# The Seth–Hill strain family and conversion between its members

A body is deformed so that a short material line element $d\mathbf X$ becomes $d\mathbf x=F\,d\mathbf X$. This guide derives a family of strain measures from $F$, then the rules that turn one member into another. At each **Predict** prompt, cover the text below it and write down your answer before reading on.

## 1. Premises and conventions

- $F$ is a real $3\times3$ matrix in a fixed orthonormal basis, with $\det F>0$.
- $I$ is the unit matrix, and a superscript $T$ denotes the transpose.
- Elongation counts as positive strain.
- The family is labelled by a real number $m$, and the stretch enters with the exponent $2m$.

Define $C=F^TF$. It is symmetric, and for every vector $\mathbf v\neq0$

$$\mathbf v\cdot C\mathbf v=|F\mathbf v|^2>0,$$

because $F$ is invertible. So $C$ has a unique symmetric positive definite square root $U$, with $U^2=C$.

Set $R=FU^{-1}$. Then

$$R^TR=U^{-1}F^TF\,U^{-1}=U^{-1}U^2U^{-1}=I,\qquad \det R=\frac{\det F}{\det U}>0,$$

so $R$ is a rotation and $F=RU$. The matrix $U$ carries the stretch.

By the spectral theorem,

$$U=\sum_i\lambda_iP_i,$$

where the $\lambda_i>0$ are the distinct principal stretches and the $P_i$ project orthogonally onto the eigenspaces. They satisfy $P_iP_j=0$ for $i\ne j$, $P_i^2=P_i$ and $\sum_iP_i=I$. A function of $U$ is defined by acting on the eigenvalues:

$$f(U)=\sum_if(\lambda_i)P_i .$$

## 2. One scalar function for the whole family

**Predict.** A strain should vanish at $\lambda=1$, grow with $\lambda$, and have slope 1 at $\lambda=1$. Which powers of $\lambda$ could serve as the slope?

Every power equals 1 at $\lambda=1$ and is positive for $\lambda>0$. Choose the slope $\lambda^{2m-1}$ and integrate from the undeformed state:

$$f_m(\lambda)=\int_1^\lambda s^{2m-1}\,ds .$$

For $m\neq0$ this gives

$$f_m(\lambda)=\frac{\lambda^{2m}-1}{2m}.$$

For $m=0$ the integrand is $1/s$, so $f_0(\lambda)=\ln\lambda$. The two cases join continuously: on the closed interval between 1 and $\lambda$ the integrand tends uniformly to $1/s$ as $m\to0$, so the integral tends to $\ln\lambda$.

Applying $f_m$ to $U$ defines the Seth–Hill family:

$$E^{(m)}=\frac{U^{2m}-I}{2m}\quad(m\ne0),\qquad E^{(0)}=\ln U .$$

Since $f_m$ is strictly increasing and $f_m(1)=0$, the strain $E^{(m)}$ vanishes if and only if $U=I$, which means that $F$ is a pure rotation.

## 3. Four named members

Substituting values of $m$ gives

- $m=1$: $E^{(1)}=\tfrac12(U^2-I)=\tfrac12(C-I)$, the Green strain;
- $m=\tfrac12$: $E^{(1/2)}=U-I$, the Biot strain;
- $m=0$: $E^{(0)}=\ln U$, the Hencky strain;
- $m=-1$: $E^{(-1)}=\tfrac12(I-U^{-2})$.

**Predict.** The Almansi strain $e$ is defined through the deformed element by $|d\mathbf x|^2-|d\mathbf X|^2=2\,d\mathbf x\cdot e\,d\mathbf x$. How is it related to the last member?

Insert $d\mathbf X=F^{-1}d\mathbf x$:

$$|d\mathbf X|^2=d\mathbf x\cdot F^{-T}F^{-1}d\mathbf x=d\mathbf x\cdot(FF^T)^{-1}d\mathbf x .$$

Comparison with the definition gives the symmetric matrix $e=\tfrac12\left[I-(FF^T)^{-1}\right]$. From $F=RU$,

$$FF^T=RU^2R^T,\qquad (FF^T)^{-1}=RU^{-2}R^T .$$

Multiplying $e$ by $R^T$ on the left and by $R$ on the right yields

$$R^Te\,R=\tfrac12(I-U^{-2})=E^{(-1)} .$$

The member $m=-1$ is therefore the Almansi strain rotated back by $R$. It has the same eigenvalues as $e$, and it equals $e$ when $R=I$.

## 4. All members are coaxial

**Predict.** If you know the principal directions of the Green strain, what must you recompute to find those of the Hencky strain?

Nothing. In spectral form

$$E^{(m)}=\sum_if_m(\lambda_i)P_i,$$

and the projectors do not depend on $m$. Because $f_m$ is strictly increasing, distinct stretches give distinct principal strains, so no eigenspaces merge. Every member has the eigenspaces of $U$.

Coaxial matrices commute, as multiplication in either order shows:

$$E^{(m)}E^{(n)}=\sum_if_m(\lambda_i)f_n(\lambda_i)P_i=E^{(n)}E^{(m)} .$$

A conversion between members is therefore a scalar calculation for each principal value, followed by reassembly with the same $P_i$.

## 5. Conversion in closed form

Take $m\ne0$ and suppose that $E^{(m)}$ is known.

**Predict.** Which combination of $E^{(m)}$ and $I$ is a pure power of $U$?

Rearranging the definition gives

$$I+2mE^{(m)}=U^{2m}.$$

The eigenvalues on the right are positive, so real powers may be taken. Raising both sides to the power $n/m$ gives $U^{2n}$, and for $n\ne0$

$$\boxed{E^{(n)}=\frac{\left(I+2mE^{(m)}\right)^{n/m}-I}{2n}}$$

Taking the logarithm of the same relation gives the conversion to Hencky strain:

$$E^{(0)}=\frac{1}{2m}\ln\left(I+2mE^{(m)}\right).$$

In the opposite direction, $U=\exp E^{(0)}$ and

$$E^{(n)}=\frac{\exp\left(2nE^{(0)}\right)-I}{2n}.$$

A symmetric matrix can be a strain of type $m$ if and only if each of its eigenvalues $\varepsilon$ satisfies $1+2m\varepsilon>0$, since this quantity is $\lambda^{2m}$. For the Green strain this means $\varepsilon>-\tfrac12$; for the rotated Almansi strain it means $\varepsilon<\tfrac12$.

## 6. Expansion in the Green strain

From here on, $E$ without a superscript means the Green strain $E^{(1)}$, and $\varepsilon$ is one of its eigenvalues. Setting the known member to Green in the closed form gives, for each principal direction,

$$f_m=\frac{(1+2\varepsilon)^m-1}{2m}.$$

**Predict.** The binomial series begins $1+2m\varepsilon$. After subtraction and division, what is the coefficient of $\varepsilon^2$, and for which $m$ must it vanish?

It must vanish for $m=1$, where the formula returns $\varepsilon$ itself. The series to third order is

$$(1+2\varepsilon)^m=1+2m\varepsilon+\frac{m(m-1)}{2}\,4\varepsilon^2+\frac{m(m-1)(m-2)}{6}\,8\varepsilon^3+\dots$$

Subtract 1 and divide by $2m$:

$$f_m=\varepsilon+(m-1)\varepsilon^2+\tfrac23(m-1)(m-2)\varepsilon^3+\dots$$

Since $E^k=\sum_i\varepsilon_i^kP_i$, reassembly with the projectors gives the matrix relation

$$\boxed{E^{(m)}=E+(m-1)E^2+\tfrac23(m-1)(m-2)E^3+\dots}$$

The case $m=0$ needs its own check because of the division by $m$. Directly,

$$\tfrac12\ln(1+2\varepsilon)=\varepsilon-\varepsilon^2+\tfrac43\varepsilon^3-\dots,$$

which agrees with the boxed coefficients at $m=0$.

**When does the series converge?** The coefficient of $\varepsilon^k$ is

$$c_k=\frac{2^{k-1}}{k!}(m-1)(m-2)\cdots(m-k+1),\qquad c_1=1,$$

so that

$$\frac{c_{k+1}}{c_k}=\frac{2(m-k)}{k+1}\to-2\quad\text{as }k\to\infty .$$

If $m$ is a positive integer, a factor vanishes and the series ends. For any other $m$, the ratio test gives convergence for $|\varepsilon|<\tfrac12$ and divergence for $|\varepsilon|>\tfrac12$.

**Predict.** Translate this condition into a limit on the stretch.

With $\varepsilon=\tfrac12(\lambda^2-1)$, the lower bound $\varepsilon>-\tfrac12$ holds for every $\lambda>0$. The upper bound $\varepsilon<\tfrac12$ requires $\lambda<\sqrt2$. Compression sets no limit, but extension does.

## 7. The difference between two measures

**Predict.** Subtract the expansions for $m$ and $n$. Which order survives first?

The linear terms cancel. The quadratic coefficients give $(m-1)-(n-1)=m-n$. For the cubic ones,

$$(m-1)(m-2)-(n-1)(n-2)=m^2-n^2-3(m-n)=(m-n)(m+n-3).$$

Therefore

$$\boxed{E^{(m)}-E^{(n)}=(m-n)E^2+\tfrac23(m-n)(m+n-3)E^3+\dots}$$

For fixed $m\neq n$ and $E\to0$, the leading difference is $(m-n)E^2$. All members agree to first order.

The sign can be confirmed without a series. For $\lambda>1$, the integrand $s^{2m-1}$ in Section 2 increases with $m$, and so does $f_m$. For $\lambda<1$, write

$$f_m(\lambda)=-\int_\lambda^1s^{2m-1}\,ds .$$

Here $s<1$, so the integrand decreases with $m$, and the minus sign makes $f_m$ increase again. At any fixed $\lambda\ne1$, a larger $m$ thus gives an algebraically larger principal strain, in extension and in compression.

This ordering in $m$ at fixed stretch is plotted for the four named members, as $f_m(\lambda)$ against the principal stretch $\lambda$. The curves touch at $\lambda=1$, where they share the value 0 and the slope 1. On both sides of that point the Green strain lies highest and the rotated Almansi strain lowest, and the gaps widen away from it.

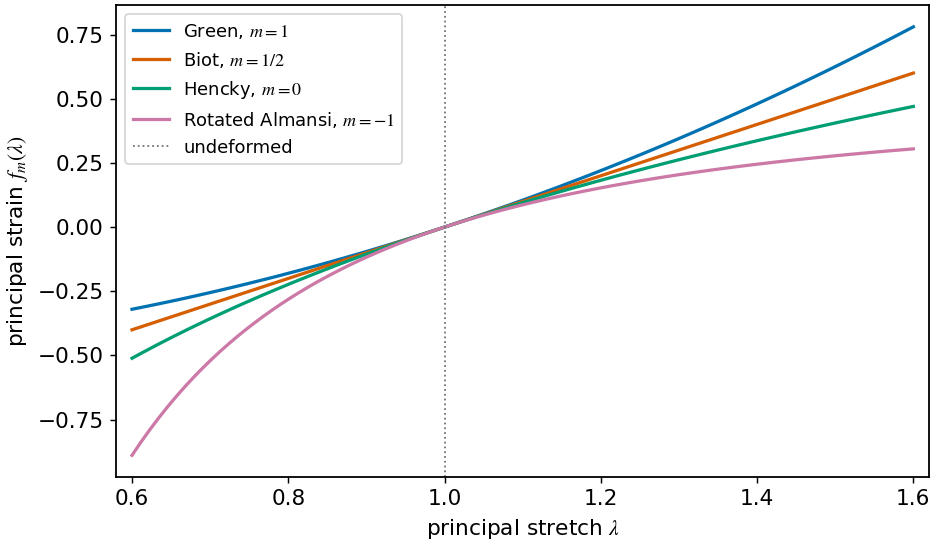

## 8. Does it matter which strain is squared?

Let $A=E^{(m)}$ be any member, with eigenvalue $a$. Expanding the closed form of Section 5 for $m\ne0$,

$$\frac{(1+2ma)^{n/m}-1}{2n}=a+(n-m)a^2+\tfrac23(n-m)(n-2m)a^3+\dots$$

To see the quadratic coefficient, multiply out

$$\frac{1}{2n}\cdot\frac12\,\frac nm\left(\frac nm-1\right)(2m)^2=n-m .$$

The cubic coefficient follows in the same way:

$$\frac{1}{2n}\cdot\frac16\,\frac nm\left(\frac nm-1\right)\left(\frac nm-2\right)(2m)^3=\tfrac23(n-m)(n-2m).$$

In matrix form,

$$E^{(n)}=A+(n-m)A^2+\tfrac23(n-m)(n-2m)A^3+\dots$$

The quadratic rule has the same form whichever member is squared, while the cubic coefficient depends on the starting member.

**Predict.** What happens to the convergence limit if the starting member is the Hencky strain?

Let $h=\ln\lambda$. The exponential conversion gives

$$\frac{e^{2nh}-1}{2n}=h+nh^2+\tfrac23n^2h^3+\dots,$$

which matches the general coefficients at $m=0$. The exponential series converges for every $h$, so the limit on the stretch disappears.

## 9. Illustration: an annealed copper strip at 40 percent elongation

A tensile strip of annealed copper wiring film is extended by 40 percent of its gauge length. Model the gauge section as deforming homogeneously without rotation, with equal stretches in the two lateral directions and an assumed volume ratio $J=\det F$ of 1. The results below belong to this model.

The axial stretch is $\lambda=$ 1.40. From $J=\lambda\mu^2$, the lateral stretch is $\mu=\sqrt{J/\lambda}=$ 0.845. Hence $F=U=\mathrm{diag}(\lambda,\mu,\mu)$ and $R=I$.

**Predict.** The elongation divided by the gauge length is the axial value of one member. Which one, and will the Hencky value be larger or smaller?

It is the Biot strain, $\lambda-1$. The Hencky strain has a smaller $m$, so by Section 7 its value is smaller. Evaluating $f_m$ at both stretches gives

| Measure | $m$ | Axial strain | Lateral strain |
|---|---|---|---|
| Green | $1$ | 0.480 | −0.143 |
| Biot | $1/2$ | 0.400 | −0.155 |
| Hencky | $0$ | 0.336 | −0.168 |
| Rotated Almansi | $-1$ | 0.245 | −0.200 |

Both columns decrease algebraically from top to bottom, as the ordering in $m$ requires.

Now test the expansions. The stretch lies below $\sqrt2=$ 1.414, so the series in the Green strain converges. Its first three terms give an axial Hencky strain of

$$\varepsilon-\varepsilon^2+\tfrac43\varepsilon^3,$$

which is 0.397. This exceeds the closed-form value 0.336 by 18.0 percent.

**Predict.** Reverse the conversion and keep three terms again. Will the error be similar?

Starting from the Hencky strain, the Green strain is

$$h+h^2+\tfrac23h^3,$$

or 0.475. This falls short of 0.480 by 1.02 percent, a smaller error than before. The successive terms explain the contrast. In the first series the magnitude of term $k+1$ divided by that of term $k$ is $2\varepsilon k/(k+1)$; in the second it is $2h/(k+1)$. At $k=3$ these ratios are 0.720 and 0.168.

The leading-order rule predicts a Green–Hencky difference of $\varepsilon^2=$ 0.230 if the Green strain is squared, and $h^2=$ 0.113 if the Hencky strain is squared. The closed-form difference is 0.144, which lies between them. At this elongation the choice of squared strain changes the estimate, so the conversion should use the closed form: an axial Biot strain of 0.400 corresponds to a Green strain of 0.480, a Hencky strain of 0.336 and a rotated Almansi strain of 0.245.